Note 1. Units, box and the function to be found

Hartree atomic units are used, so energies are in hartree and lengths in bohr. The box is a cube of side L with periodic boundary conditions. Its lattice vectors are R = Lm and its wave vectors are G = 2πm/L, where m runs over the triples of integers. A prime on a sum omits m = 0.

The reference system is the spin-unpolarised electron gas in a neutralising background, with N = nL³ electrons in the box. The density n fixes the radius r_s, the Fermi wave number and the plasma frequency:

n = 3/(4πr_s³),  k_F = (9π/4)^(1/3)/r_s,  ω_p = √(4πn) = √3/r_s^(3/2).  (1)

The Kwee–Zhang–Krakauer (KZK) functional is a local density approximation (LDA). In it the exchange-correlation energy per electron of the infinite gas, ε_xc(r_s), is replaced by ε_xc(r_s, L), that of a gas of the same density in the box. We seek this function at large L. Every remainder O(L⁻⁴) below refers to L → ∞ at fixed r_s.

Note 2. Where the box enters the energy

Premise 1: the electrons interact through the Ewald potential v_E, and each also interacts with its own images:

V = ½ Σ(i≠j) v_E(r_i − r_j) + N v_M/2,

v_E(r) = L⁻³ Σ′ v(G) exp(iG·r),  v(k) = 4π/k².

Here v_M is the limit of v_E(r) − 1/r as r → 0. The term G = 0 is absent because the background cancels it. When V is scaled by a coupling constant λ, the ground state is taken to stay uniform and to vary continuously from λ = 0 to λ = 1.

Define ρ_G = Σ_j exp(−iG·r_j) and the structure factor S_λ(G) = ⟨|ρ_G|²⟩/N. The sum of exp(iG·(r_i − r_j)) over i ≠ j equals |ρ_G|² − N, so

⟨V⟩/N = (1/(2L³)) Σ′ v(G)[S_λ(G) − 1] + v_M/2.

By the Hellmann–Feynman theorem the derivative of the energy with respect to λ is ⟨V⟩. The energy at λ = 0 is the kinetic energy of free electrons in the same box, which is counted separately. The rest is the exchange-correlation energy:

ε_xc(r_s, L) = (1/(2L³)) Σ′ v(G)[S̄(G) − 1] + v_M/2,  S̄ = ∫₀¹ S_λ dλ.  (2)

The exchange energy is the part of first order in V, given by (2) with S₀ in place of S̄. The correlation energy is ε_c = ε_xc − ε_x. For the infinite gas the sum L⁻³ Σ′ becomes ∫ d³k/(2π)³ and v_M vanishes.

Note 3. Why the self-image term drops out

Premise 2: at every allowed G ≠ 0 and every λ, the structure factor of the box equals that of the infinite gas of the same density. Equation (2) then defines ε_xc(r_s, L) for any r_s, whether or not nL³ is an integer.

The size dependence is now the difference between a sum and an integral of one function. Write this difference as

D[F] = lim(η→0⁺) [ L⁻³ Σ′ F(G) exp(−ηG²) − ∫ d³k/(2π)³ F(k) exp(−ηk²) ].

The Gaussian factor gives D a meaning when the sum and the integral separately diverge at large k. For F = v the bracket is the average of v_E(r) − 1/r over a normalised Gaussian that shrinks to the origin as η → 0. Hence v_M = D[v].

Subtracting the infinite gas from (2) gives ½D[v(S̄ − 1)] + ½D[v]. Since D is linear, the self-image term cancels the contribution of the −1:

ε_xc(r_s, L) − ε_xc(r_s) = D[f],  f(k) = 2πS̄(k)/k²,  (3)

ε_x(r_s, L) − ε_x(r_s) = D[f_x],  f_x(k) = 2πS₀(k)/k².  (4)

Note 4. Why one missing point gives the leading term

Let F depend on k = |k|, be bounded, and be continuous at k = 0. Put h(k) = kF(k). Suppose that h, h′ and h″ are bounded, that they are continuous apart from a finite jump of h″ at k = 2k_F, and that h‴ is integrable on either side of the jump. The Gaussian factor is carried along inside F until the end.

Let F̃(r) = ∫ d³k/(2π)³ F(k) exp(ik·r). Poisson's summation formula states that L⁻³ Σ F(G) = Σ F̃(R), with the origin included on both sides. The term F̃(0) is the integral in D, and the term F(0)/L³ is the one that the primed sum lacks. Therefore

D[F] = −F(0)/L³ + Σ′ F̃(R).

To bound the last sum, do the angular integral and integrate twice by parts:

F̃(r) = (1/(2π²r)) ∫₀^∞ h(k) sin(kr) dk = −(1/(2π²r³)) ∫₀^∞ h″(k) sin(kr) dk.

The boundary terms vanish at k = 0 because h(0) = 0 and sin 0 = 0. They cancel at 2k_F because h and h′ are continuous, and the Gaussian removes them at infinity. A third integration by parts gives

|F̃(r)| ≤ B/(2π²r⁴),  B = |h″(0)| + |jump of h″| + ∫₀^∞ |h‴| dk.

B stays finite as η → 0, because the first three derivatives of the Gaussian have bounded absolute integrals. The sum Σ′ |m|⁻⁴ converges in three dimensions, so

D[F] = −F(0)/L³ + O(L⁻⁴).  (5)

Note 5. Why exchange gives L⁻² instead

For free electrons, 1 − S₀(k) is the fraction of a Fermi sphere that overlaps a copy displaced by k. For k ≤ 2k_F the overlap consists of two caps, each of volume ∫ π(k_F² − z²) dz taken from k/2 to k_F. Dividing their total by 4πk_F³/3 gives

S₀(k) = 3k/(4k_F) − k³/(16k_F³) for k ≤ 2k_F,  S₀(k) = 1 for k ≥ 2k_F.  (6)

Both S₀ and its slope are continuous at 2k_F. Since S₀ is linear at small k, f_x diverges at the origin and (5) cannot be applied to it directly. Separate the divergent part:

f_x(k) = 3π/(2k_F k) + w(k).

Here w = −πk/(8k_F³) below 2k_F, and w = 2π/k² − 3π/(2k_F k) above it. The function w meets the conditions of Note 4 and has w(0) = 0, so D[w] = O(L⁻⁴).

In the divergent part substitute k = 2πm/L. The sum and the integral each carry a factor L⁻³ from the measure and a factor L/(2π) from 1/k:

D[1/k] = ξ/(2πL²),

ξ = lim(η→0⁺) [ Σ′ exp(−η|m|²)/|m| − ∫ d³m exp(−η|m|²)/|m| ].

Multiplication by 3π/(2k_F) gives 3ξ/(4k_F L²). With k_F from (1),

ε_x(r_s, L) = ε_x(r_s) + a₁r_s/L² + O(L⁻⁴),  a₁ = (3ξ/4)(4/(9π))^(1/3).  (7)

Under Premises 1 and 2, exchange has no term of order L⁻³.

Note 6. The value and sign of a₁

Split 1/|m| into erfc(√π|m|)/|m| and erf(√π|m|)/|m|. The first piece has a convergent sum, and its integral over all space is 4π ∫₀^∞ x erfc(√π x) dx = 1.

The second piece is the Coulomb potential of the unit charge distribution exp(−π|m|²). Its value at the origin is 2, and its Fourier transform with kernel exp(2πi p·m) is exp(−π|p|²)/(π|p|²). By Poisson's formula, its primed sum minus its integral is −2 plus the primed sum of this transform over integer triples p. Adding the two pieces,

ξ = Σ′ [ erfc(√π|m|)/|m| + exp(−π|m|²)/(π|m|²) ] − 3 = −2.83730.

Thus a₁ = −1.1088 in atomic units. It is negative, so at large L the exchange energy of the box lies below that of the infinite gas.

Note 7. What screening does at small k

Premise 3: the density response of the free gas is represented by a single mode at each k, and the interaction screens it in the random phase approximation. At imaginary frequency iu this means

χ₀(k, iu) = −nk²/(u² + ω₀²),  1/χ_λ = 1/χ₀ − λv(k).

The numerator nk² is fixed by the f-sum rule. Since nk²v(k) = 4πn = ω_p², solving for χ_λ gives

χ_λ(k, iu) = −nk²/(u² + ω_λ²),  ω_λ² = ω₀² + λω_p².

The fluctuation-dissipation theorem at zero temperature then yields

S_λ(k) = −(1/(πn)) ∫₀^∞ χ_λ(k, iu) du = k²/(2ω_λ).  (8)

The frequency ω₀ is chosen so that (8) reproduces (6) at λ = 0. Thus ω₀ = k²/(2S₀), which is

ω₀ = (2k_F k/3)/(1 − k²/(12k_F²)) for k ≤ 2k_F,  ω₀ = k²/2 for k ≥ 2k_F.

As k → 0, ω₀ vanishes while ω_λ tends to √λ ω_p. At any λ > 0 the structure factor therefore begins as k²/(2√λ ω_p). The linear term that produced (7) is absent.

Note 8. The L⁻³ law

Insert (8) in (3) and use π = ω_p²/(4n). The integral over the coupling constant is elementary:

f(k) = (ω_p²/(4n)) ∫₀¹ dλ/√(ω₀² + λω_p²) = [√(ω₀² + ω_p²) − ω₀]/(2n).  (9)

So nf(k) is the shift that the interaction produces in the zero-point energy of mode k.

This f meets the conditions of Note 4. It is smooth on either side of 2k_F because ω₀² + ω_p² is positive. It inherits a continuous value and slope at 2k_F from S₀. At large k it equals 2π/k² times a power series in k⁻⁴. Its value at the origin is

f(0) = ω_p/(2n) = (√3/2) r_s^(−3/2) × (4π/3) r_s³ = (2π/√3) r_s^(3/2).

Equations (3) and (5) now give

ε_xc(r_s, L) − ε_xc(r_s) = −(2π/√3) r_s^(3/2)/L³ + O(L⁻⁴).  (10)

The coefficient is 2π/√3 = 3.6276. With energies in rydberg, both this coefficient and a₁ are doubled.

Multiplied by N = nL³, the leading term of (10) is −ω_p/2. The box lacks the zero-point energy of one plasmon, the one at k = 0. By (5), any other structure factor gives the same leading term if S̄ begins as k²/ω_p and its f meets the conditions of Note 4.

Note 9. Why correlation must contain the opposite term

Subtracting (7) from (10) gives

ε_c(r_s, L) = ε_c(r_s) − a₁r_s/L² − (2π/√3) r_s^(3/2)/L³ + O(L⁻⁴).  (11)

The cancellation can be traced to the integrands. The sum f of the exchange and correlation integrands is finite at k = 0, whereas f_x diverges as 3π/(2k_F k). The correlation integrand f − f_x must therefore contain −3π/(2k_F k), and D turns this into −a₁r_s/L². A functional that combined the finite-size exchange (7) with the correlation energy of the infinite gas would keep an L⁻² term that (10) does not have.

The cancellation between the integrands is shown in the figure, which plots f_x, f and the correlation integrand with its sign reversed, f_x − f, against k/k_F at r_s = 2.0 on logarithmic axes. At large k correlation is small and f follows f_x, but at small k the curves of f_x and f_x − f approach the same 1/k divergence, the source of the two opposite L⁻² terms. Their difference f levels off at f(0) = 10.3 hartree bohr³, the value that the box omits and that sets the L⁻³ term in (10).

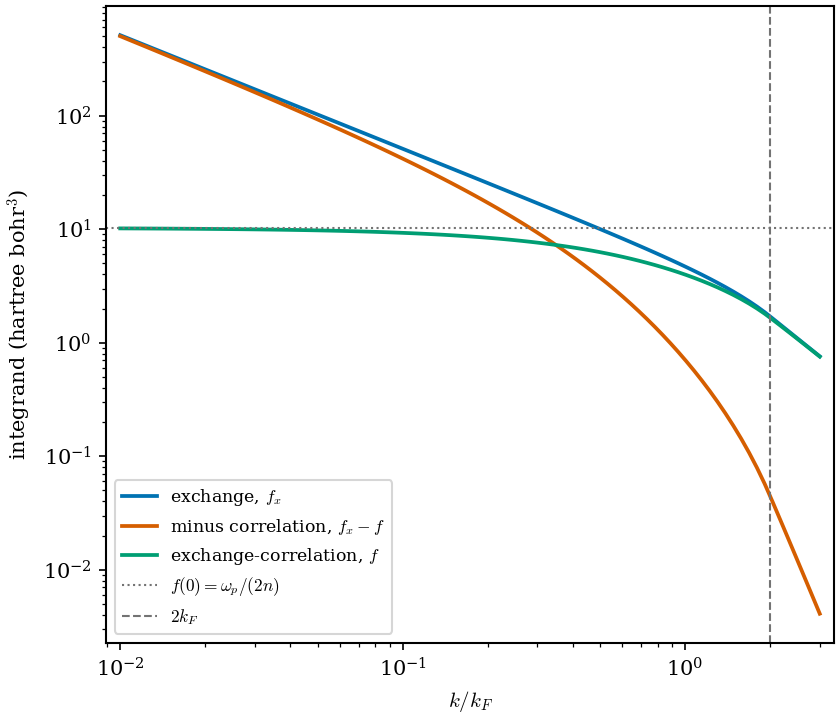

Note 10. Why one half and not one quarter

The interaction energy at full coupling follows from (3) with S₁ in place of S̄. Its integrand is 2πS₁/k² = π/√(ω₀² + ω_p²), which equals π/ω_p = ω_p/(4n) at the origin. By (5), the leading size error of the interaction energy is −ω_p/4 per box.

The average over the coupling constant doubles this value, because ∫₀¹ dλ/√λ = 2. The exchange-correlation energy is the interaction energy plus the excess of the kinetic energy over that of free electrons. The other −ω_p/4 therefore belongs to this kinetic excess.

Note 11. From the gas to the cell

For a nonuniform density n(r), the KZK functional is the integral of n(r) ε_xc(r_s(r), L) over the cell, with r_s(r) given locally by (1). The two-body correction ΔE is defined as the ordinary LDA exchange-correlation energy minus this functional. With this sign, ΔE is to be added to a quantum Monte Carlo energy computed in the box.

Premise 4: both functionals are evaluated on the same given, spin-unpolarised density. The expansions (7), (10) and (11) are cut after order L⁻³ and used in that form at every point, whatever the local density.

The terms in a₁ then cancel point by point. What remains is the integral of n f(0)/L³, in which the factor n cancels against f(0) = ω_p/(2n):

ΔE = (1/L³) ∫_cell ½ ω_p(n(r)) d³r = (√π/L³) ∫_cell √n(r) d³r.  (12)

The correction per cell is the volume average of half the local plasma frequency. Equation (7) rests on Premises 1 and 2, equations (10) and (11) on Premises 1 to 3, and equation (12) on all four.

Note 12. What the cell average implies

By the Cauchy–Schwarz inequality, the average of √n is at most the square root of the average density n̄. Hence ΔE ≤ ω_p(n̄)/2, with equality for a uniform density.

For a crystal of fixed density profile, with a whole number of primitive cells in the box, the average in (12) does not depend on L. The correction per electron then falls as 1/N.

For a single molecule of fixed density, the integral tends to its value over all space, provided that this is finite. Then

L³ΔE → C,  C = √π ∫ √n d³r.  (13)

Note 13. A model P₂ molecule in the box

Represent each phosphorus atom by an assumed Q = 5 valence electrons in a spherical Gaussian of assumed width σ = 1.4 bohr. The centres lie on the z axis, an assumed distance d = 3.5 bohr apart, with their midpoint at the centre of a box of side L = 20 bohr. All the values below belong to this model density. With ρ the distance from the axis, t = z/σ and b = d/(2σ),

n = Q(2πσ²)^(−3/2) exp(−ρ²/(2σ²)) g(t),

g(t) = exp(−(t − b)²/2) + exp(−(t + b)²/2).

In (13) the transverse integral of exp(−ρ²/(4σ²)) is 4πσ². For one atom g is replaced by exp(−t²/2), whose square root has the integral 2√π. The constants of the atom and of the molecule are therefore

C_A = √(πQ) (8πσ²)^(3/4) = 73.7 hartree bohr³,

C_M = J C_A,  J = (1/(2√π)) ∫ √g dt,

with t running over the whole real line. Quadrature gives J = 1.706 and C_M = 125.7 hartree bohr³, so

ΔE = C_M/L³ = 0.0157 hartree = 0.428 eV.

Restricting the integral to the cube multiplies the transverse factor by erf²(L/(4σ)) and limits t to ±L/(2σ). This lowers ΔE by a fraction 1.9 × 10⁻⁵, so the integrals are kept over all space. The same 2Q electrons spread uniformly over the box would give the upper bound of Note 12, 1.71 eV.

The exchange part of the correction is −(a₁/L²) ∫ n r_s d³r. Here n r_s = (3/(4π))^(1/3) n^(2/3), and the transverse integral is 3πσ², so

ΔE_x = −(a₁/L²)(3/(4π))^(1/3) (3/2) Q^(2/3) σ ∫ g^(2/3) dt = 1.60 eV.

The correlation part is ΔE − ΔE_x = −1.17 eV, which cancels more than half of the exchange part.

Premise 4 includes the outer region where nL³ < 1, in which the local reference gas has less than one electron per box. At each z, the transverse integral of √n over this region is 4πσ² times the smaller of L^(−3/2) and the value of √n on the axis. The region's share of ΔE is thus ∫ min(√g, s) dt divided by ∫ √g dt, where s² = (2πσ²)^(3/2)/(QL³). This share is 5.9 percent.

Finally, define the binding energy as twice the energy of the atom minus that of the molecule. Each atom is placed in its own box of the same size and treated with the same spin-unpolarised functional, and so receives the correction C_A/L³ = 0.251 eV. The square root of a sum of two positive densities is smaller than the sum of their square roots, so J < 2. The two-body correction therefore raises the binding energy of the model molecule, by

(2 − J) C_A/L³ = 0.0737 eV.